# What κ does to Fock exchange

Jellium at about sodium's valence density, with plane-wave orbitals. The exchange energy $\Sigma(k)$ is minus the sum of $v(q)=4\pi/(q^2+\kappa^2)$ (atomic units) over filled same-spin states at distance $q$ from $k$.

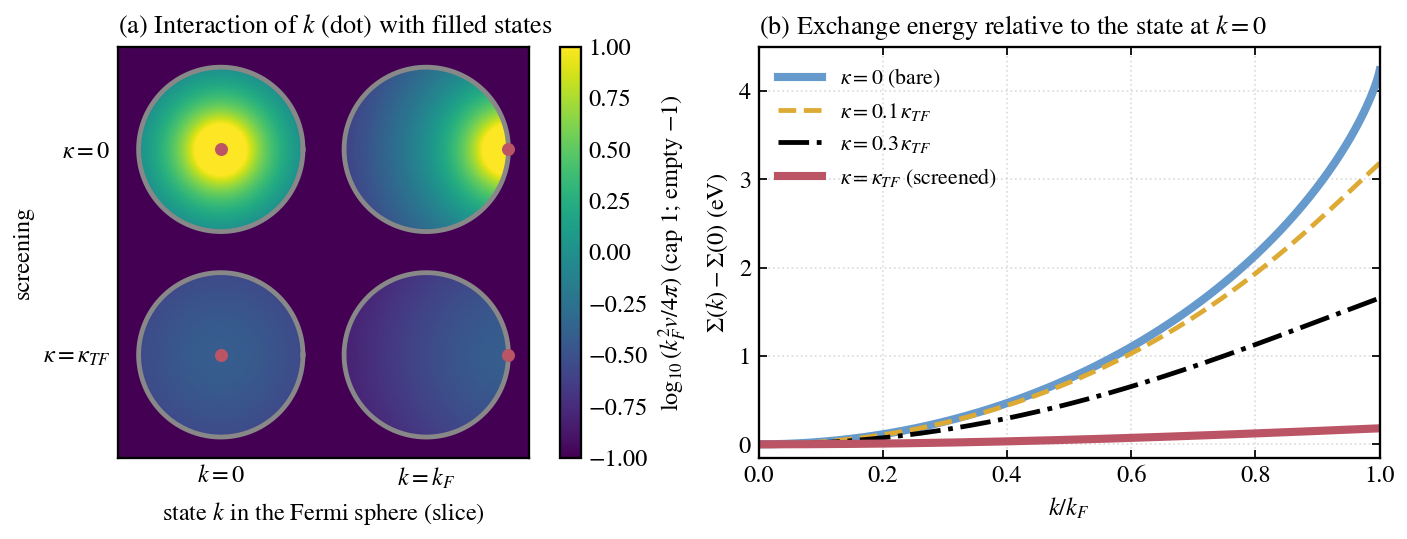

## Panel (a)

**Top row, yellow patches.** Moving the dot to the surface cuts away half its close neighbours. That lost binding raises the band top relative to the bottom.

**Bottom row.** With $\kappa$ at its Thomas-Fermi value, $\kappa_{TF}=1.6\,k_F$, $v$ is weaker everywhere, most of all nearby. Central binding drops tenfold; moving to the surface then costs a fifth of it, not half.

## Panel (b)

**Right edge, blue to dashed.** A small $\kappa$ removes binding $\kappa$ at the centre but only $\kappa/2$ at the surface, so the widening shrinks by $\kappa/2$. With $0.1\,\kappa_{TF}=0.079$ bohr$^{-1}$, that is $0.0395\times27.2\approx1.1$ eV. Check it against the gap. Used merely to tame the $q=0$ singularity, even $0.01\,\kappa_{TF}$ costs about 0.1 eV.

**Right edge, dash-dotted.** The linear rule predicts a loss of 3.2 eV here. Measure the drop from blue: $\kappa$ is no longer small compared with $k_F$.

**Blue tip.** The slope diverges logarithmically at $k_F$; any finite $\kappa$ makes it finite.

**Red end.** Take its height as a rough size: Thomas-Fermi screening holds for $q\ll2k_F$, while exchange samples $q$ up to $2k_F$.